AC Stark shift and dynamic polarisability of a two-level atom

The model

An electric field shifts a level of definite parity by mixing in states of opposite parity, so the smallest model with such a shift has two states. Take an s state |s⟩ of energy zero and the m = 0 component |p⟩ of a p level of energy ħω₀ > 0. Spin and spontaneous emission are left out, and SI units are used.

The field E₀ cos ωt is classical, uniform over the atom and directed along z, so it does not couple |s⟩ to the other two p components. The interaction is −d_z E₀ cos ωt, where d_z = −ez for an electron of charge −e. Parity makes the diagonal elements of d_z vanish, and the phases are chosen so that d = ⟨p|d_z|s⟩ is positive. With the Rabi frequency Ω = dE₀/ħ,

H(t) = ħω₀ |p⟩⟨p| − ħΩ cos ωt (|s⟩⟨p| + |p⟩⟨s|).  (1)

By Floquet's theorem the Schrödinger equation has solutions equal to exp(−iεt) times a function of period 2π/ω. The level shift δE is defined as the quasienergy ħε of the solution that tends to |s⟩, with ε → 0, as Ω → 0. Each action of the field exchanges s and p and changes the harmonic number j by one. We therefore write

ψ(t) = exp(−iεt) Σ_j c_j exp(−ijωt) |u_j⟩,

with |u_j⟩ = |s⟩ for even j and |u_j⟩ = |p⟩ for odd j. Equating harmonics gives the time-independent problem

ε c_j = ν_j c_j − (Ω/2)(c_(j−1) + c_(j+1)),  (2)

where ν_j = −jω for even j and ν_j = ω₀ − jω for odd j.

We assume that ω > 0 and that ω₀ is not an odd multiple of ω, so that ν₀ = 0 differs from every other ν_j. Equation (2) is unchanged when Ω changes sign together with the odd c_j. Hence ε is even in Ω: ε = ε₂ + ε₄ + …, with ε₂ ∝ Ω² and ε₄ ∝ Ω⁴.

Shift and polarisability

Set c₀ = 1. The j = 0 equation reads ε = −(Ω/2)(c₁ + c₋₁). To first order in Ω, the j = ±1 equations give c₁ = a₊ and c₋₁ = a₋, with

a± = Ω/[2(ω₀ ∓ ω)].

It follows that

ε₂ = −(Ω²/4)[1/(ω₀ − ω) + 1/(ω₀ + ω)] = −Ω²ω₀/[2(ω₀² − ω²)].  (3)

The same amplitudes give the induced dipole moment to first order, ⟨d_z⟩ = 2d(a₊ + a₋) cos ωt = α(ω)E₀ cos ωt. This defines the dynamic polarisability

α(ω) = 2d²ω₀/[ħ(ω₀² − ω²)].  (4)

A travelling wave has the cycle-averaged intensity I = ε₀cE₀²/2, where ε₀ is the vacuum permittivity. Comparing (3) with (4), the second-order shift is

δE = −α(ω)E₀²/4 = −α(ω)I/(2ε₀c).  (5)

The level is lowered for ω < ω₀ and raised for ω > ω₀.

We now carry the expansion to fourth order. The j = ±2 equations give the second-order amplitudes b± = ∓Ωa±/(4ω). The j = ±1 equations then add to a± the third-order terms (ε₂a± + Ωb±/2)/(ω₀ ∓ ω). Inserting these in the j = 0 equation yields

ε₄ = Ω⁴ω₀(3ω₀² + ω²)/[8(ω₀² − ω²)³],

ε₄/ε₂ = −Ω²(3ω₀² + ω²)/[4(ω₀² − ω²)²].  (6)

Use of (5) in this model presupposes |ε₄/ε₂| ≪ 1.

The two limits

In a constant field E the lower eigenvalue of the 2 × 2 Hamiltonian is

ħω₀/2 − √(ħ²ω₀²/4 + d²E²) = −d²E²/(ħω₀) + O(E⁴).

Writing the leading term as −α_s E²/2 identifies the static polarisability α_s = 2d²/(ħω₀), which is the limit of (4) as ω → 0. The factor 1/4 in (5) is the product of this static factor 1/2 and the average of cos² ωt.

Define the detuning Δ = ω − ω₀, negative below resonance. The rotating-wave approximation keeps j = 0 and j = 1 in (2), which gives ε(ε + Δ) = Ω²/4. The root that vanishes with Ω is

ε = [−Δ + sgn(Δ) √(Δ² + Ω²)]/2 = Ω²/(4Δ) − Ω⁴/(16Δ³) + ….

Its leading term is the first term of (3). The second, counter-rotating term of (3) equals the first multiplied by −Δ/(ω₀ + ω). For Ω ≪ |Δ| ≪ ω₀, therefore, (5) reduces to

δE ≈ ħΩ²/(4Δ).  (7)

Comparison with the general statement

Let |n⟩ be a nondegenerate level of definite parity in an arbitrary atom, and let ω_kn = (E_k − E_n)/ħ. Assume that ħω is less than the binding energy of the level, that ω differs from |ω_kn| for every dipole-coupled state |k⟩, and that 2ω differs from |ω_mn| for every state |m⟩ of the same parity as |n⟩. Measuring energies from E_n, the same harmonic expansion gives each |k⟩ the first-order amplitudes

a_k± = E₀⟨k|d_z|n⟩/[2ħ(ω_kn ∓ ω)].

The j = 0 equation becomes δE = −(E₀/2) Σ_k ⟨n|d_z|k⟩(a_k+ + a_k−). This is again (5), now with

α(ω) = (2/ħ) Σ_k ω_kn |⟨k|d_z|n⟩|²/(ω_kn² − ω²) = (e²/mₑ) Σ_k f_kn/(ω_kn² − ω²).  (8)

The sum includes an integral over the continuum, mₑ is the electron mass, and f_kn = 2mₑω_kn|⟨k|d_z|n⟩|²/(ħe²) is the oscillator strength.

Equation (4) is one term of (8): at second order each coupled state contributes as an independent two-level atom. For a ground state driven below its first resonance all terms are positive, so any one of them is a lower bound on α(ω).

The sum also has a single term for the ground state of a harmonically bound electron of frequency ω₀. There d² = e²ħ/(2mₑω₀), so f = 1, and the driven problem can be solved to all orders. For ω ≠ ω₀ the classical periodic orbit is

ζ(t) = −eE₀ cos ωt/[mₑ(ω₀² − ω²)].

Let v = dζ/dt and L = mₑv²/2 − mₑω₀²ζ²/2 − eE₀ζ cos ωt. With φ₀ the unperturbed ground state, substitution shows that

ψ(z, t) = φ₀(z − ζ) exp{(i/ħ)[mₑv(z − ζ) + ∫₀ᵗ L dt′] − iω₀t/2}

solves the Schrödinger equation. The part of the phase that grows linearly in time makes the shift equal to minus the cycle average of L:

δE = −e²E₀²/[4mₑ(ω₀² − ω²)].

This is (5) at every field strength. The oscillator and the two-level atom with the same ω₀ and d thus share α(ω), while the correction (6) belongs to the two-level atom.

A model of sodium in a dipole trap

Let |s⟩ and |p⟩ stand for the 3s and 3p states of a model sodium atom of mass M = 23 u, with an assumed resonance wavelength of 590 nm and an assumed oscillator strength f = 1. The numbers below are those of this model. The definition of f gives d = 2.54 ea₀, where a₀ is the Bohr radius.

The trapping light has wavelength 1064 nm, so ω/ω₀ = 0.555. In the atomic unit 4πε₀a₀³, equation (4) gives α_s = 168 and α(ω) = 242. Their ratio is 1/(1 − ω²/ω₀²) = 1.44.

A Gaussian beam of power P = 10 W and waist w = 50 μm has the focal-plane profile I(r) = I₀ exp(−2r²/w²), with I₀ = 2P/(πw²) = 2.55 × 10⁵ W/cm². On the axis E₀ = 1.39 × 10⁶ V/m and Ω/ω₀ = 8.88 × 10⁻⁵. Equation (5) gives a depth U₀ = −δE with

U₀/h = 2.89 MHz,  U₀/k_B = 0.139 mK.

The relative fourth-order correction (6) is −1.4 × 10⁻⁸. The near-resonance formula (7) supplies the fraction (ω₀ + ω)/(2ω₀) = 0.777 of this depth, and the counter-rotating term supplies the rest.

If the atom moves slowly enough to follow the local Floquet state, δE(r) acts as its potential energy. Near the axis this is −U₀ + 2U₀r²/w², so the radial angular frequency is ω_r = √[4U₀/(Mw²)], and ω_r/2π = 1.43 kHz.

To follow the two-level model to stronger fields at the same ω/ω₀, we diagonalise (2) numerically for j = −10, …, 10. Nine of these ν_j are negative. The eigenvalues of a symmetric tridiagonal matrix with nonzero off-diagonal elements do not cross, so ε is the tenth lowest.

Ω/ω₀ | ε₂/ω₀ from (3) | ε/ε₂, numerical | 1 + ε₄/ε₂ from (6)
0.01 | −7.22 × 10⁻⁵ | 0.999828 | 0.999828
0.1 | −0.00722 | 0.9833 | 0.9828
0.3 | −0.0650 | 0.877 | 0.845

In each row the numerical shift is smaller in magnitude than the second-order value, and including ε₄ reduces the discrepancy. As Ω → 0 the ratio ε/ε₂ tends to one, with a departure proportional to the intensity.

A common parabolic drop below the second-order value of one marks the start of both curves in the figure, which shows the numerical ε/ε₂ and 1 + ε₄/ε₂ against Ω/ω₀ at fixed ω/ω₀ = 0.555. At stronger fields the numerical curve falls more slowly, so the fourth-order term overcorrects. At Ω/ω₀ = 0.3 it reduces the magnitude of the shift by 15.5%, whereas the numerical reduction is 12.3%.

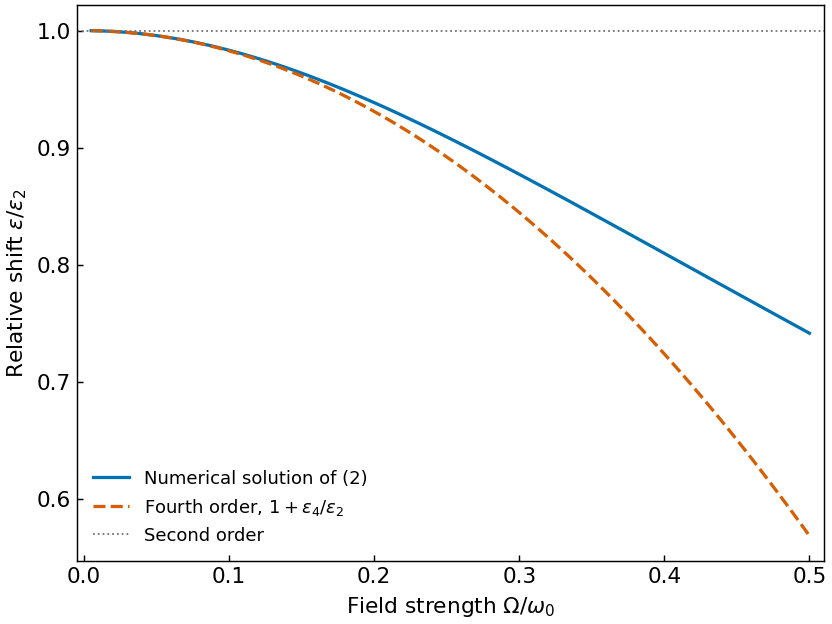

